**The statement under comment.** A write bias ramped through its static limit at $t=0$ drives the cell coordinate $x$ by

$$\dot x = rt + a x^2,\qquad r,a>0 .$$

The cell starts on the stable branch $x\simeq-\sqrt{-rt/a}$ at large negative $t$, and "flip" means that $x$ runs to $+\infty$. The flip comes at $t_1=\tau_1/(ar)^{1/3}$, where $-\tau_1$ is the first zero of the Airy function Ai and $\tau_1=$ 2.338. The apparent margin parameter is therefore shifted by $rt_1=\tau_1 r^{2/3}/a^{1/3}$. The assumption examined here is that no noise acts on the cell during the ramp.

**"Ramped through the limit": where the assumption enters.** Set $\tau=(ar)^{1/3}t$ and $x=r^{1/3}a^{-2/3}y$. Then $y'=\tau+y^2$, where the prime is $d/d\tau$. The substitution $y=-u'/u$ gives $u''+\tau u=0$. The starting branch selects $u_0=\mathrm{Ai}(-\tau)$, and a zero of $u_0$ is a pole of $y$. The absence of noise was used in the first line, where the drive is $\tau$ alone. With a noise term $\eta(t)$ added to $\dot x$, the equation becomes

$$y'=\tau+h(\tau)+y^2,\qquad h=a^{1/3}r^{-2/3}\,\eta .$$

**"Expand in the noise": the integrating factor.** Write $y=y_0+y_1$ and keep terms linear in $h$:

$$y_1'=2y_0y_1+h .$$

Since $u_0'=-y_0u_0$, we have $(u_0^2)'=-2y_0u_0^2$, and hence $(u_0^2y_1)'=u_0^2h$. On the starting branch $u_0^2y_1\to0$ as $\tau\to-\infty$, so

$$y_1(\tau)=\frac{1}{u_0^2(\tau)}\int_{-\infty}^{\tau}u_0^2(s)\,h(s)\,ds .$$

**"But $y_1$ diverges at the flip."** It does, as a double pole, because $u_0$ vanishes there. The remedy is to follow $v=1/y$, which passes smoothly through zero at the flip. Near $\tau_1$ the unperturbed part is $v_0\simeq\tau_1-\tau$. The first-order part is $v_1=-y_1/y_0^2=-y_1u_0^2/u_0'^2$, which stays finite. Setting $v_0+v_1=0$ gives the displacement of the flip:

$$\delta\tau=-\int_{-\infty}^{\tau_1}w(s)\,h(s)\,ds,\qquad w(s)=\frac{\mathrm{Ai}^2(-s)}{\mathrm{Ai}'^2(-\tau_1)} .$$

Noise that pushes towards the flip makes it earlier, hence the minus sign.

**"A weighted average": why the weight has unit area.** The derivative of $z\,\mathrm{Ai}^2(z)-\mathrm{Ai}'^2(z)$ is $\mathrm{Ai}^2(z)$, because $\mathrm{Ai}''=z\,\mathrm{Ai}$. Integrating from $-\tau_1$ to $\infty$ gives $\mathrm{Ai}'^2(-\tau_1)$, so $\int w\,ds=1$. A constant $h$ thus moves the flip by $-h$, as a shift of the time origin requires.

A second check takes $h=c\tau$, a slightly steeper ramp. The scaling law gives the flip at $\tau_1(1+c)^{-1/3}$, so the first-order displacement is $-c\tau_1/3$. The weight must then have mean time $\tau_1/3$, and numerical integration confirms it.

**"When does the cell listen?"** The weight peaks at $\tau=$ 1.02, after the static limit has been crossed. The part of its area that lies before the limit is 0.136. The weight vanishes at the flip itself: to first order, a push at the last moment does not change the time of a runaway already under way.

The weight $w(s)$ is plotted against the scaled time $s$, in which it contains no cell parameters. It has a tail before the static limit, a single broad maximum between the limit and the unperturbed flip, and falls to zero at the flip; later noise has no weight.

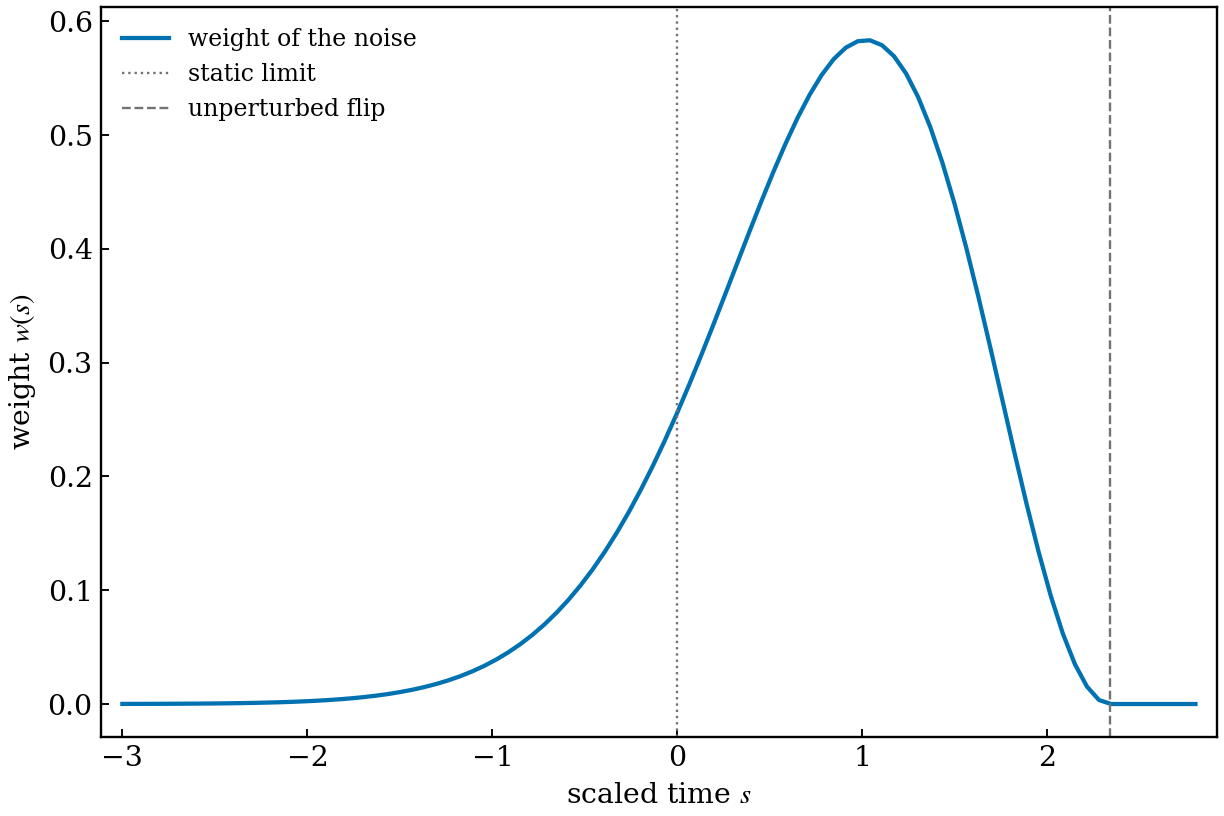

**"White noise": from average to spread.** Let $\eta$ have zero mean and $\langle\eta(t)\eta(t')\rangle=2D\,\delta(t-t')$. Because $\delta(t-t')=(ar)^{1/3}\delta(\tau-\tau')$,

$$\langle h(\tau)h(\tau')\rangle=\varepsilon^2\delta(\tau-\tau'),\qquad \varepsilon^2=\frac{2Da}{r}.$$

The displacement has zero mean at first order in $\varepsilon$, and its standard deviation is

$$\sigma_\tau=\varepsilon\sqrt J,\qquad J=\int_{-\infty}^{\tau_1}w^2\,ds .$$

The integral is $J=$ 0.417. Returning to the margin parameter,

$$rt_{\rm flip}=\tau_1\frac{r^{2/3}}{a^{1/3}}\;\pm\;\sqrt{2DJ}\,(ar)^{1/6},$$

where $\pm$ marks one standard deviation. The first correction is thus a spread between repeated readings. Terms of order $\varepsilon^2$, which can move the mean, are dropped.

**"Slower is safer": the two errors scale differently.** The deterministic shift grows as $r^{2/3}$, the spread as $r^{1/6}$. Slowing the ramp reduces both, but their ratio $\varepsilon\sqrt J/\tau_1$ grows as $r^{-1/2}$. The averaging time, proportional to $(ar)^{-1/3}$, lengthens too slowly for the spread to fall as fast as the shift.

**"In volts": a model of the cryogenic cell.** With the cell held in its write condition, its supply is lowered at the rate $s$. Let $b=st$ be the voltage by which the supply has fallen below the static limit. In the model, one storage node of capacitance $C$ obeys

$$C\dot x=g_b\,b+\tfrac12 kx^2+i(t),$$

so $r=g_bs/C$, $a=k/(2C)$ and $\eta=i/C$. The noise current $i$ is taken as that of a conductance $g_n$ at temperature $T$, with $\langle i(t)i(t')\rangle=2k_BTg_n\,\delta(t-t')$. This gives $D=k_BTg_n/C^2$. The spread of the supply reading is

$$\sigma_V=s\,\sigma_t=\frac{\sqrt{2k_BTg_nJ}}{g_b}\left(\frac{k\,g_b\,s}{2C^2}\right)^{1/6},$$

where $\sigma_t=\sigma_\tau/(ar)^{1/3}$.

The temperature is 4 K and the ramp rate 0.1 V/ns. The cell parameters are assumed: $C=$ 1 fF, $g_b=$ 50 µA/V, $k=$ 100 µA/V² and $g_n=$ 10 µA/V. The results belong to this model cell.

| Quantity | Value |
|---|---|
| Delay past the static limit, $t_1$ | 371 ps |
| Deterministic supply shift, $st_1$ | 37.1 mV |
| Noise parameter, $\varepsilon$ | 0.00332 |
| Spread of the delay, $\sigma_t$ | 0.341 ps |
| Spread of the supply reading, $\sigma_V$ | 34.1 µV |
| Spread relative to shift | 0.0918 % |

**"Cold, so is the noise still classical?"** The weight varies on the time scale $(ar)^{-1/3}$, so it samples angular frequencies of order $(ar)^{1/3}$. The classical thermal spectrum requires $\hbar(ar)^{1/3}\ll k_BT$. Here the left side divided by the right is 0.0120, which supports the form used for $i(t)$.

**"Can the noise be ignored?"** For this ramp the spread is below 1 % of the deterministic shift, so the sweep-rate error dominates the thermal one. With all cell parameters held fixed, the relative spread varies as $\sqrt{T/s}$. It reaches 1 % at the same temperature when the ramp is slowed to 0.843 V/µs. There $\varepsilon=$ 0.0362, still small compared with 1, as the first-order expansion requires. Subtracting the calculated shift from each reading corrects the centre of the distribution to this order and leaves its width $\sigma_V$ unchanged.